# Sphere over a plane: capacitance, force and force gradient

## Model and conventions

I model the apex of a doped diamond probe tip as an equipotential sphere of radius $R$. Below it lies a wide grounded metal film of a chip interconnect level, which I treat as an infinite conducting plane. The gap has permittivity $\varepsilon_0$ and holds no free charge. SI units are used throughout.

- $z$ is the shortest distance between sphere and plane, and $d=R+z$ is the height of the centre.
- $V$ is the electrostatic potential of the sphere relative to the plane, so any contact potential difference is already part of it. The potential vanishes at infinity.
- $F$ is the force on the sphere, positive away from the plane. A negative $F$ is attraction. The force gradient is $F'=dF/dz$ at fixed $V$.
- The parameter $a>0$ is defined by $\cosh a = d/R = 1+z/R$. Hence $dz=R\sinh a\,da$.

The claim has two parts. The capacitance is

$$C=4\pi\varepsilon_0R\,\sinh a\sum_{n=1}^{\infty}\frac{1}{\sinh na},$$

and for $z/R\to0$ the force and its gradient approach

$$F\to-\frac{\pi\varepsilon_0RV^2}{z},\qquad F'\to\frac{\pi\varepsilon_0RV^2}{z^2},$$

where the arrow means that the ratio of the two sides tends to 1.

## Derivation 1: image charges and energy

### The images

I start with a charge $q_1=4\pi\varepsilon_0RV$ at the centre, height $h_1=d$. Alone, it puts the sphere at potential $V$. The plane needs an image $-q_1$ at height $-h_1$, which disturbs the sphere. I cancel that disturbance with an image inside the sphere, then repair the plane again, and so on.

A charge $q$ at distance $D>R$ from the centre of a sphere is balanced to zero potential on the sphere by $-qR/D$, placed at distance $R^2/D$ from the centre on the same ray. With $q=-q_n$ and $D=d+h_n$ this gives

$$q_{n+1}=\frac{R}{d+h_n}\,q_n,\qquad h_{n+1}=d-\frac{R^2}{d+h_n}.$$

I try $h_n=R\sinh a\coth na$. It is right for $n=1$, since it gives $R\cosh a=d$. The addition theorem yields

$$d+h_n=R\,\frac{\cosh a\sinh na+\sinh a\cosh na}{\sinh na}=R\,\frac{\sinh (n+1)a}{\sinh na}.$$

The height recurrence then reads

$$h_{n+1}=R\,\frac{\cosh a\,\sinh(n+1)a-\sinh na}{\sinh(n+1)a}=R\sinh a\coth(n+1)a,$$

because $\sinh na=\sinh(n+1)a\cosh a-\cosh(n+1)a\sinh a$. The form is reproduced, so it holds for every $n$ by induction. The charges follow as a telescoping product:

$$\frac{q_{n+1}}{q_n}=\frac{\sinh na}{\sinh(n+1)a}\quad\Rightarrow\quad q_n=4\pi\varepsilon_0RV\,\frac{\sinh a}{\sinh na}.$$

### Convergence and capacitance

From $\sinh(n+1)a=\sinh na\cosh a+\cosh na\sinh a>e^{a}\sinh na$ I see that the charges fall at least geometrically. After $N$ pairs the plane is at zero potential. The sphere is at $V$ apart from the potential of the last plane image $-q_N$, which lies farther than $z$ from the sphere. The error is therefore below $q_N/(4\pi\varepsilon_0z)$ and tends to zero.

The charges $q_n$ lie inside the sphere and the charges $-q_n$ lie below the plane, so the potential is harmonic in the gap region. By the uniqueness theorem it is the required potential. Gauss's law gives the sphere charge $Q=\sum_n q_n$, and $C=Q/V$ is the stated series.

### Force from energy

At fixed charge, the force is $-d(Q^2/2C)/dz=(Q^2/2C^2)\,dC/dz$. With $Q=CV$,

$$F=\tfrac12V^2\frac{dC}{dz}.$$

This force depends on the instantaneous charge state, so the same expression holds when a source keeps $V$ fixed.

Let $S(a)=\sum_{n\ge1}1/\sinh na$. For $a\ge a_{\min}>0$ the terms and their derivatives are bounded by exponentially convergent series, so I may differentiate term by term. Using $dz=R\sinh a\,da$,

$$F=2\pi\varepsilon_0V^2D(a),\qquad D=S'+S\coth a .$$

### The small-gap limit

I define $u(t)=t/\sinh t$ and

$$g(t)=u'(t)=\frac{1-t\coth t}{\sinh t}.$$

Since $1/\sinh na=u(na)/(na)$, differentiation gives $S'+S/a=\frac1a\sum_n g(na)$. Hence

$$D=\frac1a\sum_{n\ge1}g(na)+p\,S,\qquad p(a)=\coth a-\frac1a .$$

For a smooth function $f$ on $[0,\infty)$ with $f$ and $f'$ absolutely integrable, comparison on each interval of length $a$ gives

$$\left|a\sum_{n\ge1}f(na)-\int_0^\infty f\,dt\right|\le a\int_0^\infty|f'|\,dt .$$

The function $g$ is smooth at the origin and decays exponentially, so

$$a\sum_{n\ge1} g(na)\to\int_0^\infty u'\,dt=u(\infty)-u(0)=-1 .$$

The remaining term drops out. The geometric bound gives $S\le1/[\sinh a\,(1-e^{-a})]$, so $a^2S$ stays bounded, while $p\to0$. Therefore $a^2D\to-1$.

With $z=R(\cosh a-1)$,

$$\frac{zF}{\pi\varepsilon_0RV^2}=2(\cosh a-1)D\to a^2D\to-1,$$

which is the force law.

For the gradient I differentiate $D$ itself, rather than its limiting form:

$$D'=\frac1{a^2}\sum_{n\ge1}\big[na\,g'(na)-g(na)\big]+p'S+pS'.$$

The same sum rule applies to $tg'-g$. Integrating by parts, with $tg$ vanishing at both ends,

$$\int_0^\infty(tg'-g)\,dt=-2\int_0^\infty g\,dt=2 .$$

The other two terms vanish after multiplication by $a^3$. First, $p'\to1/3$ and $a^3S\to0$. Second, $S'=\frac1a\sum g(na)-S/a$, so $a^3pS'=ap\,[a\sum g(na)]-p\,a^2S\to0$. Thus $a^3D'\to2$, and

$$\frac{z^2F'}{\pi\varepsilon_0RV^2}=\frac{2(\cosh a-1)^2}{\sinh a}\,D'\to\frac{a^3}{2}D'\to1 .$$

This completes the first derivation.

## Derivation 2: bispherical harmonics and field stress

### Solving Laplace's equation

Now I use no images. Let $c=R\sinh a$, and let $\rho$ and $\zeta$ be the distance from the axis and the height above the plane. Bispherical coordinates $(\tau,\sigma)$ are defined by

$$\rho=\frac{c\sin\sigma}{\cosh\tau-\cos\sigma},\qquad \zeta=\frac{c\sinh\tau}{\cosh\tau-\cos\sigma}.$$

The plane is $\tau=0$. The surface $\tau=a$ is a sphere with centre at $c\coth a=d$ and radius $c/\sinh a=R$. The scale factor for both coordinates is $H=c/(\cosh\tau-\cos\sigma)$.

Laplace's equation separates after a square-root factor is taken out. With $x=\cos\sigma$, the axisymmetric solution that vanishes on the plane is

$$\phi=\sqrt{\cosh\tau-x}\,\sum_{l=0}^{\infty}A_l\sinh\!\big[(l+\tfrac12)\tau\big]P_l(x).$$

The Legendre generating function gives

$$\frac1{\sqrt{\cosh a-x}}=\sqrt2\sum_{l=0}^\infty e^{-(l+1/2)a}P_l(x).$$

Setting $\phi=V$ at $\tau=a$ and comparing coefficients,

$$A_l=\sqrt2\,V\frac{e^{-(l+1/2)a}}{\sinh[(l+\frac12)a]}=2\sqrt2\,V\,w_l,\qquad w_l=\frac1{e^{(2l+1)a}-1}.$$

### Capacitance from the plane charge

Far away, at distance $r$ from the origin, $\sqrt{\cosh\tau-x}\approx\sqrt2\,c/r$ and $\tau\approx2c\zeta/r^2$. The potential therefore falls as $\zeta/r^3$ and the field as $1/r^3$. The flux through a distant hemisphere vanishes, and the plane carries charge $-Q$.

On the plane the normal field is $E=-H^{-1}\partial_\tau\phi$, and the area element is $H^2dx\,d\varphi$ when $x$ runs from $-1$ to 1. The surface charge density is $\varepsilon_0E$. Since $H=c/(1-x)$ there,

$$Q=2\pi\varepsilon_0c\sum_{l=0}^\infty A_l(l+\tfrac12)\int_{-1}^{1}\frac{P_l(x)}{\sqrt{1-x}}\,dx .$$

To get the integral, I multiply the generating function by $P_l$, integrate, and let its parameter tend to zero. The integrand is bounded by $1/\sqrt{1-x}$, which is integrable, so the limit may be taken inside:

$$\int_{-1}^{1}\frac{P_l(x)}{\sqrt{1-x}}\,dx=\frac{2\sqrt2}{2l+1}.$$

Consequently

$$C=8\pi\varepsilon_0R\sinh a\sum_{l=0}^\infty\frac1{e^{(2l+1)a}-1}.$$

This has a different look from the image series. I expand each term as a geometric series and exchange the order of summation, which is allowed because all terms are positive:

$$2\sum_{l=0}^\infty\sum_{n=1}^\infty e^{-n(2l+1)a}=\sum_{n=1}^\infty\frac{2e^{-na}}{1-e^{-2na}}=\sum_{n=1}^\infty\frac1{\sinh na}.$$

The stated capacitance follows.

### Force from the stress on the plane

The field pulls on the plane with stress $\varepsilon_0E^2/2$. The stress on a distant hemisphere contributes nothing, because $E^2r^2\to0$. The sphere therefore feels the opposite of the total pull on the plane:

$$F=-\frac{\varepsilon_0}{2}\int E^2\,dA=-\pi\varepsilon_0\int_{-1}^{1}(1-x)\Big[\sum_{l=0}^\infty(l+\tfrac12)A_lP_l(x)\Big]^2dx .$$

Two Legendre integrals are needed:

$$\int_{-1}^1P_l^2\,dx=\frac2{2l+1},\qquad \int_{-1}^1xP_lP_{l+1}\,dx=\frac{2(l+1)}{(2l+1)(2l+3)}.$$

They give

$$F=-\pi\varepsilon_0\sum_{l=0}^\infty\big[(l+\tfrac12)A_l^2-(l+1)A_lA_{l+1}\big].$$

I write $(l+\frac12)A_l^2=\frac12lA_l^2+\frac12(l+1)A_l^2$ and shift the index in the first part. The sum becomes a sum of squares:

$$F=-\frac{\pi\varepsilon_0}{2}\sum_{l=0}^\infty(l+1)(A_l-A_{l+1})^2 .$$

With $n=l+1$, the difference is

$$w_{n-1}-w_n=\frac{\sinh a}{2\sinh[(n-\frac12)a]\,\sinh[(n+\frac12)a]},$$

and so

$$F=-\pi\varepsilon_0V^2\sum_{n=1}^\infty nT_n(a),\qquad T_n=\frac{\sinh^2a}{\sinh^2[(n-\frac12)a]\,\sinh^2[(n+\frac12)a]} .$$

Each term is positive, so the force is attractive at every gap $z>0$ when $V\ne0$.

### The small-gap limit again

For fixed $n$, $a^2T_n\to1/(n^2-\frac14)^2$. Since $\sinh y\ge y$ for $y\ge0$, the terms $a^2nT_n$ are bounded by $(\sinh a/a)^2\,n/(n^2-\frac14)^2$. This bound is summable uniformly for $a\le1$, so I may take the limit inside the sum. The result telescopes:

$$\sum_{n=1}^{N}\frac n{(n^2-\frac14)^2}=\frac12\sum_{n=1}^{N}\left[\frac1{(n-\frac12)^2}-\frac1{(n+\frac12)^2}\right]=2-\frac1{2(N+\frac12)^2}\to2 .$$

Hence $a^2F\to-2\pi\varepsilon_0V^2$. Because $z/(Ra^2)\to1/2$, this is $F\to-\pi\varepsilon_0RV^2/z$.

For the gradient,

$$\frac{aT_n'}{T_n}=2a\coth a-2y_-\coth y_--2y_+\coth y_+,\qquad y_\pm=(n\pm\tfrac12)a .$$

For fixed $n$ this tends to $2-2-2=-2$. Since $y\coth y\le1+y$, its magnitude is at most $6+2a+4na$. For $a\le1$ the extra factor is at most $8+4n$, and the sum of $n(8+4n)/(n^2-\frac14)^2$ still converges. The limit again passes inside the sum:

$$a^3\frac{dF}{da}\to-\pi\varepsilon_0V^2\,(-2)(2)=4\pi\varepsilon_0V^2 .$$

Dividing by $dz/da=R\sinh a$ gives $a^4F'\to4\pi\varepsilon_0V^2/R$. With $z^2/(R^2a^4)\to1/4$, I recover $F'\to\pi\varepsilon_0RV^2/z^2$.

## Numbers for the model tip

I take $R$ = 100 nm, a lift $z$ = 50 nm and $V$ = 1 V. Then $a$ = 0.962, and the capacitance series gives $C$ = 1.71 × 10⁻¹⁷ F. The force is −3.54 × 10⁻¹¹ N and its gradient is 9.35 × 10⁻⁴ N/m.

To see how the limit is reached, I divide the full force and gradient by their small-gap forms at three gaps.

| $z$ (nm) | full $F$ (N) | $F$ / limiting form | $F'$ / limiting form |
|---|---|---|---|
| 50 | −3.54 × 10⁻¹¹ | 0.636 | 0.840 |
| 10 | −2.43 × 10⁻¹⁰ | 0.874 | 0.966 |
| 2 | −1.34 × 10⁻⁹ | 0.964 | 0.993 |

Both ratios rise towards 1 as the gap closes, and at each listed gap the gradient is closer to its limit than the force.

How small must the gap be before the limiting laws can replace the series? The plot shows both ratios against $z$ for a fixed radius $R$ = 100 nm; the voltage cancels. As the gap opens, both curves fall away from 1, and the force ratio stays below the gradient ratio over the whole range shown.

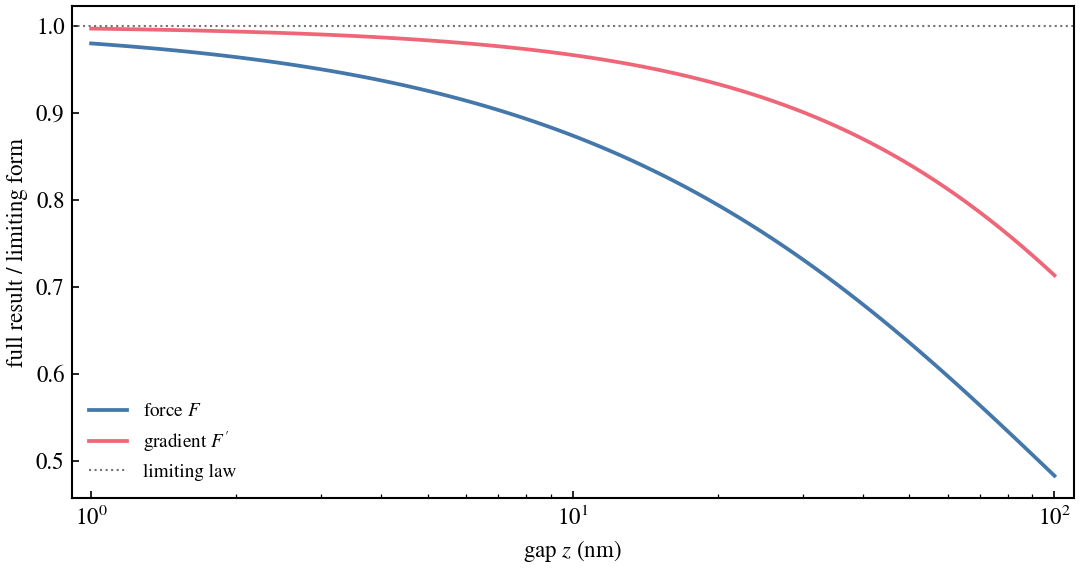

This matters if I infer the radius from the limiting laws. At the 50 nm lift, inserting the full force into $R=-Fz/(\pi\varepsilon_0V^2)$ returns 63.6 nm. Inserting the full gradient into $R=F'z^2/(\pi\varepsilon_0V^2)$ returns 84.0 nm. Both are below the radius I put in. At this lift I therefore use the series.

## What each route assumes

**Common premises.** Both routes need static fields, equipotential conductors, a spherical tip without cone or cantilever, an infinite plane and a uniform gap with permittivity $\varepsilon_0$. The series hold for any $z>0$ under these premises. The limiting laws additionally require $z/R\to0$.

**Derivation 1** assumes the image rules for a plane and a sphere, superposition, and uniqueness of the electrostatic potential. Its force rests on energy conservation: I need $C$ as a function of $z$ and then differentiate it. The small-gap limit comes from replacing a sum over images by an integral.

**Derivation 2** assumes separability in bispherical coordinates and the Legendre expansion of the boundary value. Its force rests on the Maxwell stress at one fixed gap, so it needs no derivative of $C$. The small-gap limit comes from a telescoping sum, whose first term supplies $8/9$ of the total.

The two routes share Laplace's equation and the boundary conditions. They reach the force by different physical arguments, energy in one and local stress in the other.